**Mermin–Wagner bound from the Bogoliubov inequality**

**Statement.** Quantum spins of length S sit on a periodic lattice in one or two dimensions. Their couplings are unchanged by rotation about the z axis, and the in-plane exchange J(r) has a finite sum Σ_r r²|J(r)|. A field of energy h, uniform or staggered, acts along x, and m is the conjugate magnetisation per site. At any temperature T > 0, after the limit of infinite size,

two dimensions: m² ≤ 4παS² / [v k_BT ln(1 + αk₀²/(S|h|))],

one dimension: |m| ≤ [4S²/(v k_BT)]^(2/3) (α|h|)^(1/3), for S|h| ≤ αk₀².

Both bounds vanish as h → 0. As h → 0, the bound on |m| falls as 1/√(T |ln |h||) in two dimensions, with h measured in units of αk₀²/S, and as |h|^(1/3)/T^(2/3) in one dimension.

**Conventions.** Spin operators are dimensionless, with [S^x, S^y] = iS^z. The Hamiltonian is

H = −½ Σ_{i≠j} [J_ij (S^x_i S^x_j + S^y_i S^y_j) + K_ij S^z_i S^z_j] + D Σ_i (S^z_i)² − h Σ_i σ_i S^x_i.

The factor ½ makes each pair count once. The signs σ_i = ±1 describe the field pattern, and σ_i = 1 everywhere is the uniform case. A periodic box holds N cells of n sites each, where the cell is the repeat unit of both couplings and signs. Then m = (1/nN) Σ_i σ_i⟨S^x_i⟩, and v is the area (in one dimension, the length) per site. Further,

Λ = Σ_r r²|J(r)|, averaged over the sites of a cell, and α = S(S+1)Λ/2, taken positive.

A ball of radius k₀ about k = 0 lies inside the first Brillouin zone. Brackets ⟨…⟩ are canonical averages, and β = 1/(k_BT).

**Problem 1. The Bogoliubov inequality**

Show that for operators A and C on a finite-dimensional space

½⟨AA† + A†A⟩ ⟨[[C, H], C†]⟩ ≥ k_BT |⟨[C, A]⟩|².

**Solution.** Let E_p be the energies and w_p = e^(−βE_p)/Z the weights of the eigenstates. Define

(A, B) = Σ_{E_p≠E_q} A*_pq B_pq (w_q − w_p)/(E_p − E_q).

Each weight factor is positive, so the Cauchy–Schwarz inequality |(A, B)|² ≤ (A, A)(B, B) holds.

First, (w_q − w_p)/(w_q + w_p) = tanh[β(E_p − E_q)/2]. Since |tanh x| ≤ |x|, each factor is at most β(w_p + w_q)/2. Hence (A, A) ≤ (β/2)⟨AA† + A†A⟩.

Second, choose B = [C†, H], so that B_pq = (C†)_pq (E_q − E_p). The energy denominators cancel:

(A, B) = Σ_pq (w_p − w_q)(C†)_pq (A†)_qp = ⟨[C†, A†]⟩.

Pairs of equal energy add zero to this sum. The modulus equals |⟨[C, A]⟩|, because [C†, A†] = −[C, A]†.

Third, putting A = B in the last formula gives (B, B) = ⟨[C†, [H, C]]⟩ = ⟨[[C, H], C†]⟩.

Inserting the three results in the Cauchy–Schwarz inequality and multiplying by k_BT gives the claim.

**Problem 2. The cost of a slow twist**

Let C = Σ_i e^(−ik·r_i) S^z_i, with k an allowed wave vector of the box. Show that F_k = ⟨[[C, H], C†]⟩ satisfies

F_k ≤ nN (αk² + |hm|),

whatever the values of K_ij and D.

**Solution.** The terms in K_ij and D contain S^z alone and commute with C. Write the in-plane product as

P_ij = S^x_i S^x_j + S^y_i S^y_j = ½(S⁺_i S⁻_j + S⁻_i S⁺_j).

With c_i = e^(−ik·r_i), the commutator of C with S⁺_i S⁻_j multiplies it by c_i − c_j. The second commutator multiplies by −(c_i − c_j)*. The conjugate product acquires the same total factor, so

[[C, P_ij], C†] = −|c_i − c_j|² P_ij = −2[1 − cos k·(r_i − r_j)] P_ij.

For the field, [S^z, S^x] = iS^y and [S^z, S^y] = −iS^x give [[C, S^x_i], C†] = −S^x_i. Therefore

F_k = Σ_{i≠j} J_ij [1 − cos k·(r_i − r_j)] ⟨P_ij⟩ + h Σ_i σ_i⟨S^x_i⟩.

The last term is nN hm. For the first, (S^x_i ± S^x_j)² ≥ 0 and the same for y give

|⟨P_ij⟩| ≤ ½⟨(S^x_i)² + (S^y_i)² + (S^x_j)² + (S^y_j)²⟩ ≤ S(S+1).

Also 1 − cos x ≤ x²/2. In the box, J_ij is the sum over periodic images. The cosine is the same for all images, so each image may be bounded with its own distance. The exchange part is then at most nN S(S+1)Λk²/2 = nN αk².

**Problem 3. The master inequality**

Show that for h ≠ 0 and m ≠ 0, in dimension d and in the limit N → ∞,

S² ≥ k_BT m² v ∫_{|k|<k₀} d^dk/(2π)^d · 1/(αk² + |hm|).

**Solution.** The canonical state of the box has the translation symmetry of H, so ⟨S^x_i⟩ has one value m_a on each sublattice a of equivalent sites. Since m is the average of the n numbers σ_a m_a, some sublattice has |m_a| ≥ |m|. Take that one and set

A_k = Σ_{i∈a} e^(ik·r_i) S^y_i.

The phases cancel in the commutator with C, so ⟨[C, A_k]⟩ = −iN m_a. Problems 1 and 2 give

½⟨A_k A_k† + A_k† A_k⟩ ≥ k_BT N² m_a² / [nN(αk² + |hm|)].

Sum over the N wave vectors of the Brillouin zone. On one sublattice, Σ_k e^(ik·(r_i − r_j)) = N δ_ij, so the left side becomes

N Σ_{i∈a} ⟨(S^y_i)²⟩ ≤ N²S².

Division by N² leaves

S² ≥ k_BT m_a² (1/nN) Σ_k 1/(αk² + |hm|).

As N → ∞, with m the limiting value (along a subsequence if needed), (1/nN) Σ_k becomes v ∫ d^dk/(2π)^d. The integrand is positive, so restricting the integral to the ball keeps the inequality. Replacing m_a² by the smaller or equal m² gives the claim.

**Problem 4. Two dimensions**

Derive the two-dimensional bound of the Statement.

**Solution.** In polar coordinates

∫_{|k|<k₀} d²k/(2π)² · 1/(αk² + |hm|) = (1/4πα) ln(1 + αk₀²/|hm|).

Since |m| ≤ S, the logarithm is at least ln(1 + αk₀²/(S|h|)). Inserting this in the master inequality and solving for m² gives the bound. The case m = 0 satisfies it trivially. As h → 0 the logarithm grows without limit, so m → 0 at every T > 0.

**Problem 5. One dimension**

Derive the one-dimensional bound of the Statement.

**Solution.** With g = |hm|,

∫_{−k₀}^{k₀} dk/(2π) · 1/(αk² + g) = arctan(k₀√(α/g)) / (π√(αg)).

If S|h| ≤ αk₀², then g ≤ αk₀² and the arctangent is at least π/4. The integral is therefore at least 1/(4√(αg)). The master inequality becomes

S² ≥ k_BT v m² / (4√(α|hm|)), or |m|^(3/2) ≤ 4S²√(α|h|)/(v k_BT).

Raising both sides to the power 2/3 gives the bound. Keeping m inside g, instead of replacing it by S, produces the exponent 1/3.

**Problem 6. A model of monolayer CrCl₃ with easy-plane symmetry**

Represent the monolayer by an assumed model: spins S = 1.5 on a planar honeycomb lattice with bond length b, nearest-neighbour in-plane exchange J, and any K and D that favour the plane. The assumed exchange is J = 1 meV, and the assumed g factor is 2, with h = gμ_B B for an in-plane field B. Show that

(m/S)² ≤ (4π/√3) |J| S(S+1) / [k_BT ln(1 + h₀/|h|)], with h₀ = (π²/3)|J|(S+1).

Evaluate the bound at 100 K and 50 K. Find fields small enough to guarantee |m| ≤ S/2.

**Solution.** The three bonds δ at a site make angles of 120° with one another, so Σ_δ (k·δ)² = (3/2)k²b². Using this sum directly in Problem 2, instead of (k·δ)² ≤ k²b² for each bond, gives

F_k ≤ nN (αk² + |hm|) with α = (3/4)|J| S(S+1) b².

Problems 3 and 4 hold unchanged with this smaller α. The honeycomb cell has area (3√3/2)b² and two sites, so v = (3√3/4)b². The shortest reciprocal lattice vectors have length 4π/(3b), so a disc of radius k₀ = 2π/(3b) fits in the Brillouin zone. Hence

α/v = |J|S(S+1)/√3 and αk₀²/S = (π²/3)|J|(S+1) = h₀.

The bond length cancels, and Problem 4 gives the stated bound. For the assumed parameters h₀ = 8.22 meV. The upper bounds on |m|/S are:

- B = 10⁻³ T: 0.532 at 100 K and 0.752 at 50 K.
- B = 10⁻⁶ T: 0.418 at 100 K and 0.591 at 50 K.
- B = 10⁻⁹ T: 0.355 at 100 K and 0.503 at 50 K.

All six lie below saturation, |m|/S = 1. Setting the bound equal to 1/2 and solving for the field gives

|h| = h₀ / {exp[16π|J|S(S+1)/(√3 k_BT)] − 1}.

This corresponds to B = 2.33 × 10⁻⁴ T at 100 K and B = 7.62 × 10⁻¹⁰ T at 50 K. At or below these fields the model has |m| ≤ S/2.

The upper bound on |m|/S falls only slowly as the field is reduced by powers of ten, and it crosses the line |m| = S/2 at a far smaller field at 50 K than at 100 K. The curves show the bound against B at these two temperatures, with S = 1.5, J = 1 meV and g = 2 held fixed.

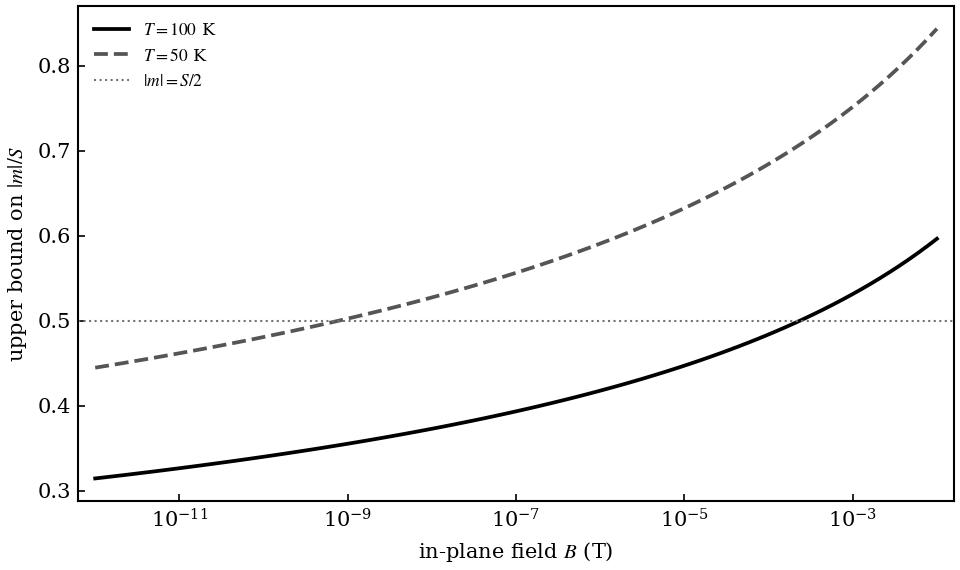

The easy-plane terms K and D do not enter the bound, because they commute with every S^z_i. However strongly they favour the plane, they cannot give the infinite model a spontaneous in-plane magnetisation at T > 0. The same bound holds for J < 0 with a staggered field, m then being the staggered magnetisation. The premises are rotation symmetry about z at h = 0, nearest-neighbour in-plane exchange, T > 0, and the limit of infinite size taken before h → 0.